Dear colleague,

Your bilayer graphene tunnel-transistor channel is held at an interlayer potential energy difference of $U=$ 300 meV. Suppose one thing is changed and the rest is held fixed:

1. $U$ is doubled.
2. $U$ is reversed in sign.
3. The interlayer coupling $\gamma_1$ is raised by 10%.
4. The in-plane band velocity $v$ is raised by 10%.
5. The electron density in the channel is doubled.

Which way does the gap move in the first four cases, and how far? In the fifth, how does the Fermi level move relative to the band edge?

**The model**

Take a uniform AB-stacked bilayer with layer potential energies $+U/2$ and $-U/2$, and measure the energy $E$ from their mean. Within each layer the bands are linearised about a valley point, from which the wave vector $k$ is measured. The coupling $\gamma_1>0$ joins the two sites that lie one above the other, and all other interlayer hopping is set to zero. For numbers I use the assumed values $\gamma_1=$ 400 meV and $v=$ 10⁶ m/s, so the sizes below belong to this model.

Write $p=\hbar v k\ge 0$. In the site order $(A_1,B_1,A_2,B_2)$, with the phases of the wave vector absorbed into the basis states,

$$H=\begin{pmatrix}U/2&p&0&0\\p&U/2&\gamma_1&0\\0&\gamma_1&-U/2&p\\0&0&p&-U/2\end{pmatrix}.$$

Setting $\det(H-E)=0$ gives

$$\left(E^2-p^2-\frac{\gamma_1^2}{2}-\frac{U^2}{4}\right)^2=\frac{\gamma_1^4}{4}+p^2S,\qquad S=\gamma_1^2+U^2.$$

Let $s=\sqrt{\gamma_1^4/4+p^2S}$. The two bands nearest zero energy take the root $-s$. Replacing $p^2$ by $(s^2-\gamma_1^4/4)/S$ and completing the square gives

$$E^2=\frac{U^2\gamma_1^2}{4S}+\frac{(s-S/2)^2}{S}.$$

The last term is never negative. It vanishes at $s=S/2$, which can be reached because $s$ starts from $\gamma_1^2/2\le S/2$ at $p=0$. The spectrum is symmetric about zero, so the gap is

$$E_g=\frac{|U|\gamma_1}{\sqrt{\gamma_1^2+U^2}},$$

and for $U\ne0$ its edges lie on the ring

$$(\hbar v k_0)^2=\frac{U^2(U^2+2\gamma_1^2)}{4(U^2+\gamma_1^2)}=\frac{U^2}{4}\left(1+\frac{\gamma_1^2}{S}\right).$$

At $k=0$ these bands sit at $\pm|U|/2$, farther from zero than the edges at $\pm E_g/2$. That central bump inside a circular trough is the Mexican hat. An electron from the source with $|E|<E_g/2$ finds no propagating state in the channel.

**Reasoning before arithmetic**

For $U\neq0$ the gap formula can be turned over:

$$\frac{1}{E_g^2}=\frac{1}{U^2}+\frac{1}{\gamma_1^2}.$$

The gap is therefore smaller than both $|U|$ and $\gamma_1$, and raising either one raises it. Differentiation gives the fractional sensitivities

$$\frac{\partial\ln E_g}{\partial\ln|U|}=\frac{\gamma_1^2}{S},\qquad \frac{\partial\ln E_g}{\partial\ln\gamma_1}=\frac{U^2}{S}.$$

They add up to one, and the smaller of the two energies has the larger share. For your channel they are 0.640 for $U$ and 0.360 for $\gamma_1$.

The first four predictions follow.

1. **Doubling $U$** widens the gap, by a factor below two, since the term $1/\gamma_1^2$ does not shrink. The gap must also stay below $\gamma_1$, which it approaches as $|U|\to\infty$.
2. **Reversing $U$** leaves the gap as it was, since $U$ enters through its magnitude. A continuous sweep from one sign to the other does pass through $U=0$, where the gap closes.
3. **Raising $\gamma_1$** widens the gap by a smaller percentage than the coupling itself gains.
4. **Raising $v$** leaves the gap unchanged. The velocity enters through $p$ alone, and the minimum over all $p$ does not depend on how $p$ is converted into $k$. The ring radius $k_0$ shrinks as $1/v$.

**The calculation**

| Change | $E_g$ (meV) | Shift of $E_g$ (meV) | $k_0$ (nm⁻¹) |
|---|---|---|---|
| none | 240 | 0 | 0.292 |
| $U$ doubled | 333 | +92.8 | 0.521 |
| $U$ reversed | 240 | 0 | 0.292 |
| $\gamma_1$ up by 10% | 248 | +7.87 | 0.296 |
| $v$ up by 10% | 240 | 0 | 0.265 |

The sensitivities alone would have predicted shifts of 154 meV for the doubled $U$ and 8.64 meV for the raised $\gamma_1$. Both exceed the full results, because the slopes $\partial E_g/\partial |U|=\gamma_1^3/S^{3/2}$ and $\partial E_g/\partial\gamma_1=|U|^3/S^{3/2}$ fall as the quantity being raised grows. The overshoot is larger for the larger step.

The limit $E_g\to\gamma_1$ also sets a budget: starting from your present bias, no increase of $U$ alone can add as much as 160 meV to the gap.

The gap $E_g$ is plotted against $|U|$, with $\gamma_1$ held at 400 meV for one curve and at the raised value of 440 meV for the other. Both curves start from zero and bend over as $|U|$ grows, and the one for 400 meV stays below its limit $\gamma_1$. The raised coupling gives the wider gap at every nonzero $|U|$, and its lead grows with $|U|$.

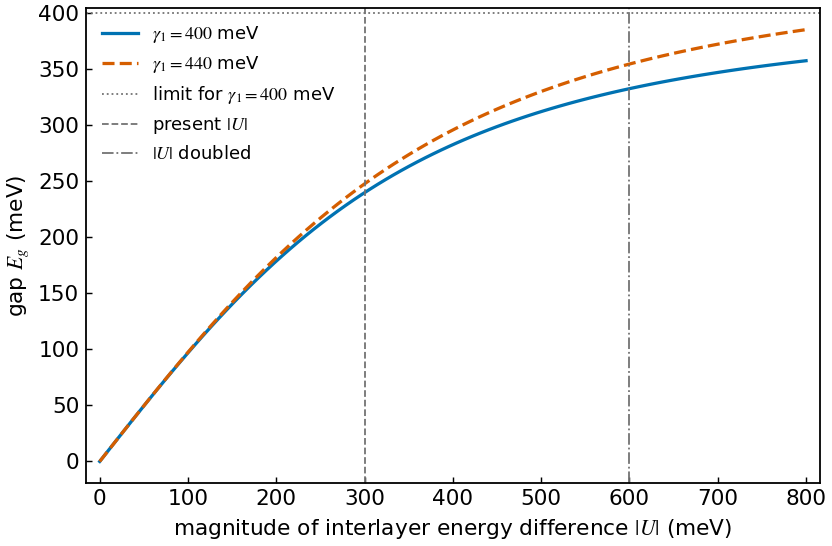

**Doubling the density**

Now keep $U$ fixed while the electron density $n$ goes from 10¹² cm⁻² to twice that value, at zero temperature. For $E_g/2<E<|U|/2$ the occupied conduction states fill an annulus in the plane of wave vectors. Its two edges have

$$s=\frac S2\pm\delta,\qquad \delta=\sqrt{S\left(E^2-E_g^2/4\right)},$$

so their values of $p^2$ differ by $2\delta$. The upper conduction band starts above $|U|/2$ and stays empty. Counting two spins and two valleys,

$$n=\frac{2\delta}{\pi(\hbar v)^2},\qquad D(E)=\frac{dn}{dE}=\frac{2\sqrt S}{\pi(\hbar v)^2}\,\frac{E}{\sqrt{E^2-E_g^2/4}}.$$

Since $E^2-E_g^2/4=(E-E_g/2)(E+E_g/2)$, the density of states $D$ diverges as the inverse square root of the distance from the edge.

The reasoning comes first again. States are crowded at the edge and thin out above it, so the second batch of electrons must climb farther than the first. The Fermi level therefore more than doubles its height $\zeta=E_F-E_g/2$ above the edge.

For the size, solve the density formula for $\zeta$:

$$\zeta(\zeta+E_g)=\frac{1}{S}\left(\frac{\pi(\hbar v)^2n}{2}\right)^2.$$

Doubling $n$ multiplies the right side by four. The factor $\zeta+E_g$ grows too, so $\zeta$ itself grows by less than four. The numbers are $\zeta=$ 0.769 meV before and 3.05 meV after, a ratio of 3.96.

The annulus picture requires $n<U^2/[\pi(\hbar v)^2]$, which is 6.61 × 10¹² cm⁻² here, and both densities satisfy it. At fixed $U$ the gap has not moved: doubling the charge shifts the filling within the band, while the first and third changes shift the band edges themselves.